# Mismatch loss of series-connected cells: margin comments

**The statement.** $N$ cells in series have maximum-power currents $I_k$ whose relative spread is $\sigma$. To second order in $\sigma$, the expected fraction of power lost to mismatch is

$$\frac{\Delta P}{P}=\frac{C+2}{2}\,\sigma^2\left(1-\frac1N\right),\qquad C+\ln(1+C)=\frac{qV_{oc}}{nkT},\qquad C=\frac{qV_{mp}}{nkT}.$$

The comments below refer to a dense-array concentrator receiver built from model single-junction III-V cells.

## Comments on the symbols

**At "$\Delta P/P$": lost relative to what?** Let $P_k$ be the power of cell $k$ at its own maximum. The reference $P$ is $\sum_k P_k$, the power obtained if each cell had its own load. The loss $\Delta P$ is this sum minus the largest power the string delivers at one common current $I$.

**At "$\sigma$": a spread over which set?** Write $I_k=\mu(1+\delta_k)$, where $\mu$ is the population mean. The $\delta_k$ are independent draws with mean zero and variance $\sigma^2$. For the expansions, take $\delta_k=\sigma z_k$ with bounded $z_k$ and let $\sigma$ be small. The spread within one given string is a different quantity,

$$s^2=\frac1N\sum_k(\delta_k-\bar\delta)^2,\qquad \bar\delta=\frac1N\sum_k\delta_k .$$

**At "$C$": where does its equation come from?** Count current as positive when it leaves the illuminated cell. With $V_t=nkT/q$, $v=V/V_t$ and photocurrent $I_L$, the diode law without series or shunt resistance is

$$I=I_L-I_0(e^{v}-1)=J-I_0e^{v},\qquad J=I_L+I_0 .$$

The $-1$ of the diode law is thus kept, inside $J$. The power is $V_t\,v\,(J-I_0e^v)$. Its derivative vanishes at $v=C$ if

$$J=I_0(1+C)e^{C}.$$

The second derivative, $-V_tI_0(2+v)e^v$, is negative for $v>0$, so this is the maximum. At open circuit $J=I_0e^{v_{oc}}$, where $v_{oc}=V_{oc}/V_t$. Equating the two forms of $J$ and taking logarithms gives $C+\ln(1+C)=v_{oc}$. Three relations follow for later use:

$$J-I_{mp}=\frac{I_{mp}}{C},\qquad \frac{J}{J-I_{mp}}=1+C,\qquad P_m=V_tC\,I_{mp}.$$

## First derivation: a parabola for each cell

**At "expand about the maximum": the curve being expanded.** Let a cell carry $I=I_{mp}(1+d)$. Then $J-I=(I_{mp}/C)(1-Cd)$, and its scaled voltage is $v=C+\ln(1-Cd)$. Hence

$$\frac{P(d)}{P_m}=(1+d)\left[1+\frac{\ln(1-Cd)}{C}\right].$$

Use $\ln(1-Cd)/C=-d-Cd^2/2-C^2d^3/3-\dots$ and multiply out:

$$\frac{P(d)}{P_m}=1-\frac{C+2}{2}\,d^2-\frac{C(2C+3)}{6}\,d^3+\dots$$

The linear terms cancel, as they must at a maximum. In the coefficient $(C+2)/2$, the part $C/2$ comes from the curvature of the voltage. The remaining part comes from the product of the current rise and the voltage fall.

**At "the string current": why it stays near every peak.** From $V=V_t\ln[(J-I)/I_0]$, both $V'$ and $V''$ with respect to $I$ are negative. So for $I>0$ both terms of $P'=V+IV'$ fall as $I$ rises, and each cell's power is concave in $I$. Below the smallest $I_k$ every cell gains power as $I$ rises; above the largest, every cell loses power. For small $\sigma$ this whole interval lies below the smallest $J_k$, so all the voltages are defined there. The string optimum therefore lies between the smallest and largest $I_k$, and each displacement $d_k=(I-I_k)/I_k$ is of order $\sigma$.

**At "add the losses": what happened to the differences in $P_k$ and $C_k$?** Put $I=\mu(1+y)$. The loss of cell $k$ is $P_k(C_k+2)d_k^2/2$ plus a term of third order. Let the cell parameters differ from common values by amounts of order $\sigma$. Replacing $P_k$ and $C_k$ by common values, and $d_k$ by $y-\delta_k$, then changes the loss at third order. To second order,

$$\frac{\Delta P(y)}{P}=\frac{C+2}{2}\,\frac1N\sum_k(y-\delta_k)^2
=\frac{C+2}{2}\left[s^2+(y-\bar\delta)^2\right].$$

The least loss is at $y=\bar\delta$:

$$\frac{\Delta P}{P}=\frac{C+2}{2}\,s^2 .$$

**At "$1-1/N$": the string chooses its own current.** Expanding the square gives $s^2=\frac1N\sum_k\delta_k^2-\bar\delta^2$. The first term has expectation $\sigma^2$. For independent draws, $\bar\delta^2$ has expectation $\sigma^2/N$. Therefore $\langle s^2\rangle=\sigma^2(1-1/N)$, which completes the first derivation. If the operating current were held at $\mu$, then $y=0$ and the expected loss would have no factor $1-1/N$.

## Second derivation: add voltages, then compare two maxima

This route does not expand a cell's power in its current. It starts from the voltage of the whole string. Let the cells share $I_0$, $n$ and $T$, and let uneven light give them different $J_k$. With $\bar J$ the mean over the string,

$$J_k=\bar J(1+x_k),\qquad \sum_kx_k=0,\qquad s_x^2=\frac1N\sum_kx_k^2 .$$

**At "series connection": uneven light lowers the sum of logarithms.** The string voltage at current $I$ is

$$V_s=V_t\sum_k\ln\frac{J_k-I}{I_0}
=NV_t\left[\ln\frac{\bar J-I}{I_0}-\frac{\bar J^2s_x^2}{2(\bar J-I)^2}\right]+O(\sigma^3).$$

The linear term is absent because the $x_k$ sum to zero. Multiplication by $I$ gives the string power: that of $N$ equal cells with $\bar J$, less a correction of order $\sigma^2$.

**At "maximise again": why the old optimum may be used.** A correction of order $\sigma^2$ moves the optimum by order $\sigma^2$. Since the uncorrected power is flat at its maximum, this shift alters the maximum value at order $\sigma^4$. The correction may thus be evaluated at the $I_{mp}$ of the mean cell, where $\bar J/(\bar J-I_{mp})=1+C$. Relative to $N P_m(\bar J)$, the string falls short by

$$A=\frac{V_tI_{mp}(1+C)^2s_x^2}{2V_tCI_{mp}}=\frac{(1+C)^2}{2C}\,s_x^2 .$$

**At "the reference power": the separate maxima move too.** The reference is $\sum_kP_m(J_k)$, which differs from $NP_m(\bar J)$ because $P_m$ is curved in $J$. At a maximum, the derivative with respect to a parameter may be taken at fixed $I$:

$$\frac{dP_m}{dJ}=\frac{V_tI_{mp}}{J-I_{mp}}=V_tC .$$

Differentiating $C+\ln(1+C)=\ln(J/I_0)$ gives

$$\frac{dC}{d\ln J}=\frac{1+C}{2+C},\qquad
\frac{d^2P_m}{dJ^2}=\frac{V_t}{J}\,\frac{1+C}{2+C}.$$

Since $P_m=V_tJC^2/(1+C)$, the reference exceeds $NP_m(\bar J)$ by the fraction

$$B=\frac{\bar J^2s_x^2}{2P_m}\frac{d^2P_m}{dJ^2}=\frac{(1+C)^2}{2C^2(C+2)}\,s_x^2 .$$

The mismatch loss is the gap between the two powers:

$$\frac{\Delta P}{P}=A+B=\frac{(1+C)^4}{2C^2(C+2)}\,s_x^2 .$$

**At "spread of $I_{mp}$": it is not the spread of photocurrent.** From $I_{mp}=JC/(1+C)$,

$$\frac{d\ln I_{mp}}{d\ln J}=1+\frac{1}{C(1+C)}\frac{1+C}{2+C}=\frac{(1+C)^2}{C(C+2)} .$$

To leading order, $s$ is $s_x$ times this factor. Eliminating $s_x$ gives

$$\frac{\Delta P}{P}=\frac{C+2}{2}\,s^2 .$$

**At "$1-1/N$", once more: count pairs.** The spread within the string can also be written

$$s^2=\frac1{2N^2}\sum_{j,k}(\delta_j-\delta_k)^2 .$$

The $N$ terms with $j=k$ vanish. Each of the other $N(N-1)$ terms has expectation $2\sigma^2$ for independent draws. The sum again gives $\langle s^2\rangle=\sigma^2(1-1/N)$, and the second derivation ends at the stated result.

## What each route assumes

**Both routes.** The cells obey the diode law above, the spread is small, and the optimum string current is found. The factor $1-1/N$ also needs uncorrelated currents with equal means and variances. If each pair instead has correlation coefficient $\rho$, the pair count gives $\langle s^2\rangle=\sigma^2(1-\rho)(1-1/N)$.

**First route.** The cells may differ in $J$, $I_0$, $n$ and $T$, provided these differences are of order $\sigma$. The diode law sets the coefficient $(C+2)/2$. For another smooth law with a maximum of negative curvature, the same steps give $-I_{mp}^2P''(I_{mp})/(2P_m)$ in its place.

**Second route.** $I_0$, $n$ and $T$ are common, and the cells differ in $J$ alone. This describes uneven flux on otherwise equal cells. The route uses the logarithmic voltage law from its first line.

## Comments on using the result

**At "small $\sigma$": small compared with what?** The logarithm in the first derivation requires $Cd<1$. The ratio of the cubic to the quadratic term is

$$\frac{C(2C+3)}{3(C+2)}\,d .$$

For large $C$ this approaches $\frac{2}{3}\,Cd$, so the spread has to be compared with $1/C$.

**At "put in numbers": a model receiver.** Assume $V_{oc}$ = 1.1 V, $n$ = 1 and $T$ = 340 K for the mean cell. Then $V_t$ = 29.3 mV, $C$ = 34.0 and $V_{mp}$ = 0.996 V. For an assumed string of 20 cells with an assumed $\sigma$ = 0.005, the expected loss fraction is 4.27 × 10⁻⁴. At $d=\sigma$ the cubic-to-quadratic ratio is 0.112.

How far from its own maximum does the parabola still describe a cell's loss? The curves show the fraction $1-P(d)/P_m$ lost by one model cell with $C$ fixed at 34.0, from the full diode law and to second order. They lie close together at $d=\sigma$, but farther out the parabola gives too little loss for currents above $I_{mp}$ and too much for currents below it.

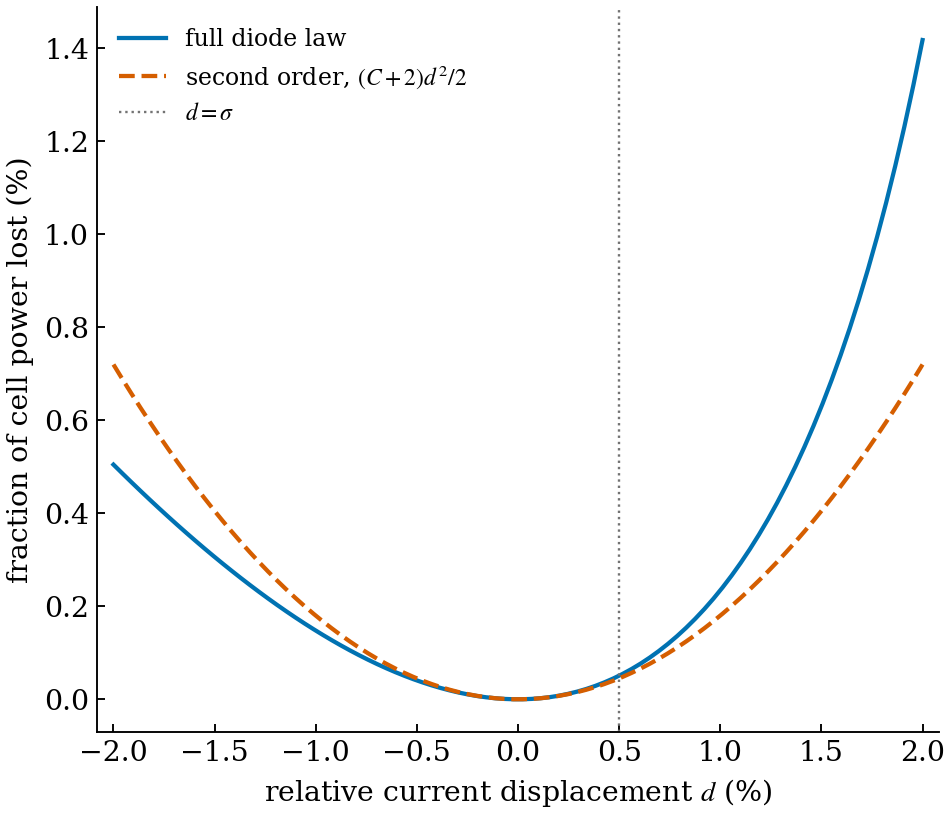

**At "given string": do not apply $1-1/N$ twice.** Take four of these model cells with assumed deviations $x_k=-3a,-a,a,3a$ and $a$ = 0.001. Their currents are known, so the formula to use is $(C+2)s^2/2$. It gives a loss fraction of 9.01 × 10⁻⁵. Maximising the full string power numerically, and subtracting it from the sum of the separate maxima, gives 9.00 × 10⁻⁵. 

**At "concentrator": more light raises the coefficient.** At fixed $I_0$, $n$ and $T$, the positive derivative $dC/d\ln J$ shows that $C$ grows with photocurrent. The same relative spread of $I_{mp}$ then costs a larger fraction of the power.